# Displacement goes as the period squared

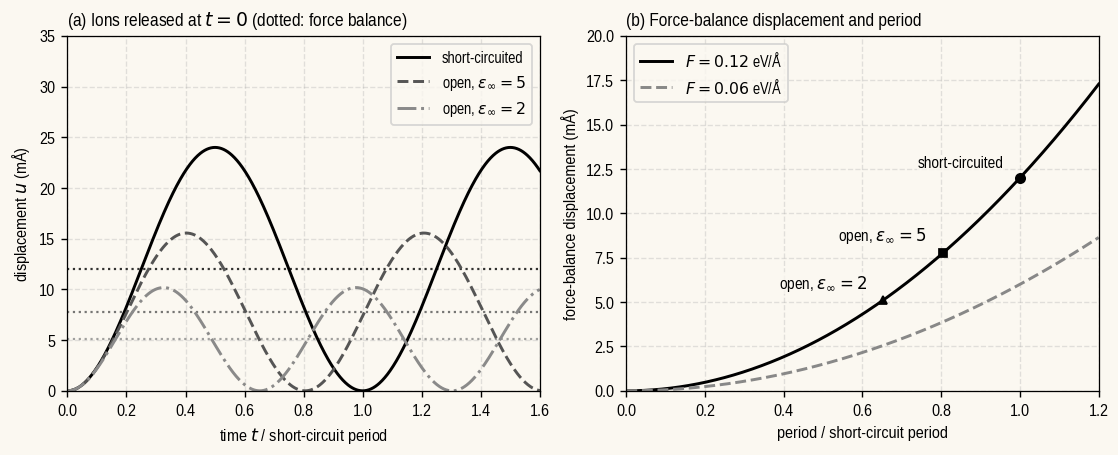

The new curves are in. The system is a model magnetic insulator in which the spin order pushes on the ions with a constant force, $F=0.12$ eV/Å per cell. One coordinate $u$ describes the polar shift of the ions. They are released from $u=0$ at $t=0$ and swing without friction. The parameters are round numbers, not a fit to a compound.

What caught my eye is the lower left corner of panel (a). Three different oscillators leave the origin as one line. At a tenth of the short-circuit period they are all a little above 2 mÅ, and I can hardly separate them. By 0.2 they have started to fan out, with the dash-dotted curve falling behind first.

The cases differ only in their electrical surroundings. Short-circuited electrodes hold the macroscopic field at zero. In an open slab, polarized along its normal and with no free charge on its faces, the shifted ions build up a field that pulls them back. The electrons screen part of it, less at $\varepsilon_\infty=2$ than at 5.

**Possible explanation.** The field that pulls back is proportional to $u$, so at the start there is none. The spring force is absent too. Only $F$ acts, on the same moving mass $M$, and every case begins with the same acceleration $F/M$. The electrodes make themselves felt only once the ions have moved.

If that is right, the start should be the parabola $u=\tfrac12(F/M)t^2$. To get its size I use the short-circuited case, where the forces balance at $u_0=12$ mÅ (the top dotted line). For an oscillator of period $T_0$, $F/M=4\pi^2u_0/T_0^2$. At $t=0.1\,T_0$ this gives

$$u\approx 2\pi^2\times 12\ \text{mÅ}\times 0.1^2\approx 2.4\ \text{mÅ}.$$

The curves lie slightly below that, as they should, since the restoring force has begun to grow.

**What follows from it.** The same relation holds for each case with its own period $T$ and its own balance point $u_\text{bal}$. With $F/M$ common to all three,

$$\frac{u_\text{bal}}{u_0}=\left(\frac{T}{T_0}\right)^2 .$$

So a clock should be enough to find a static displacement. The dash-dotted curve first comes back to zero at about 0.65. The sum is $12\times0.65^2\approx5.1$ mÅ, and the lowest dotted line is there. For the dashed curve, take its first return to zero, square it, multiply by 12 mÅ and compare with the middle dotted line.

Panel (b) is this law drawn out: the three markers sit on one parabola. Moving along it means changing the stiffness and nothing else. Charge and cell volume are not needed to get from one marker to the next, because their effect is already in the period.

**Where the law stops.** Halving the force leaves every period as it was but halves the displacement, so the point drops vertically from the solid curve to the dashed one. A heavier moving mass does the opposite: the period grows while the balance point stays put, and the point slides horizontally off the curve. A longer period therefore signals a larger displacement only if the lattice has become softer, with force and mass unchanged.

**A new case: $\varepsilon_\infty=10$.** No curve was drawn for this one. The stiffness goes as $1/T^2$, and the part added by the open slab goes as $1/\varepsilon_\infty$. From the dash-dotted return at 0.65, the stiffness at $\varepsilon_\infty=2$ is $1/0.65^2\approx2.37$ times the short-circuit one. The slab has added 1.37, so in general

$$\left(\frac{T_0}{T}\right)^2\approx1+\frac{2.74}{\varepsilon_\infty}.$$

As a check, $\varepsilon_\infty=5$ gives 1.55 and a period of 0.80, which can be held against the dashed curve in panel (a). For $\varepsilon_\infty=10$ the stiffness ratio is 1.27 and the period 0.89. Go up from 0.89 in panel (b): the solid curve gives the new balance displacement, and the dashed curve gives it for half the force. In panel (a), the new swing would peak at twice the solid-curve value, because a frictionless oscillator released at rest overshoots its balance point by the full distance it started from.

**Note for use elsewhere.** For a single polar mode, the short-circuited and open periods belong to what spectroscopists call the transverse and longitudinal optical modes. The squared ratio of the open period to the short-circuited one then gives the ionic shift in a slab whose faces have never carried free charge, as a fraction of the shift between short-circuited electrodes, provided the driving force is the same. The slab must also be thin and insulating enough that charge doesn't cross it and cancel the field. Charge that leaks slowly, over many vibrations, acts as an extra steady force: it shifts the balance point but leaves the stiffness and the period alone. In panel (b) the point then rises vertically off the solid curve, and stops level with the round marker, at 12 mÅ, when the field at balance is gone.